# Sharing a sublattice

Consider a crystal sublattice on which each site holds either its host atom or one defect of species A, B or C. Give the host the weight 1 and defect $i$ the weight

$$x_i = g_i\,e^{-E_i/kT},$$

where $g_i$ counts its equivalent internal states and $E_i$ is the cost of replacing a host atom by the defect. Temperature, Fermi level and the chemical potentials of all atoms, the host's included, are held fixed. If defects on different sites do not interact, every site makes the same choice independently, and the probability of each occupant is its weight divided by the sum of all weights:

$$c_i=\frac{x_i}{1+\sum_j x_j}.$$

This division can be done with a straight line. Lay the weights end to end along the horizontal axis, then draw a line from the origin that reaches height 1 exactly where the last block ends. The line converts lengths below into shares of the sites at the side. The figure does this twice for one set of illustrative weights: the dashed line serves the sublattice without C and fills the left column, while the solid line includes C and fills the right one.

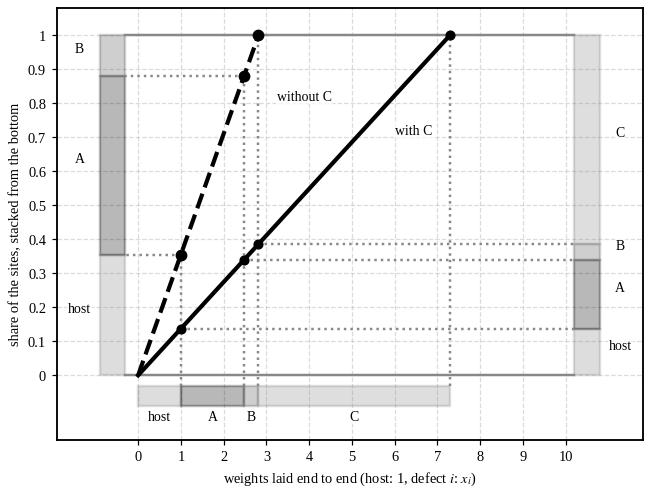

Follow the dotted vertical that rises from the right-hand end of block B. It ends at the top of the dashed line, but on the way it crosses the solid one. Read the height of that crossing and call it $r$. It is the share of the sites that host, A and B still hold together once C is present. Since they held all the sites before, $r$ is also the factor by which each of them has shrunk. Test this on the host: multiply its share in the left column, about 0.36, by your $r$, and compare the product with the host block on the right.

One number is enough because a straight line through the origin keeps proportions. C takes sites from the others in proportion to what they had, so the ratio of A to B is the same in both columns. For the same reason, the effect of C on A depends only on C's weight and the total already present, not on how that total is divided.

The slope has a meaning too. The host block has length 1, so the slope equals the host's share. The plain Boltzmann estimate, $c_i\approx x_i$, would need a line of slope 1, which is approached only when nearly every site keeps its host atom. Rarity of the defect in question is not sufficient. In the right column B holds only about a twentieth of the sites, yet its weight is about a third. The estimate is too large by a factor equal to the full length of the bar, about 7.3, and this factor is the same for A, B and C.

## Using the line on a new case

Suppose $E_C$ rises by $kT\ln 2$, with everything else fixed. Block C, about 4.5 long, shrinks to half that length, and the bar now ends near 5.05. The new line is steeper, and C's share becomes

$$\frac{2.25}{5.05}\approx 0.45.$$

Compare this with C's block in the right column: half the weight has cost C much less than half its sites. As C retreats, the total in the denominator shrinks as well. The sites it gives up go to host, A and B, each of which grows by the same factor, $7.3/5.05\approx1.4$.

If the defects are charged, a change in C can also move the Fermi level. The block lengths must then be recalculated before the line is drawn; the construction itself stays the same.

**Problem.** Return to the original solid line. A fourth species, D, is added and halves every share in the right column. How long is its block, and what fraction of the sites does it hold? Find $E_D$ for $g_D=1$. (It should come out near $-2\,kT$.) Would the block length change if A and B exchanged their weights?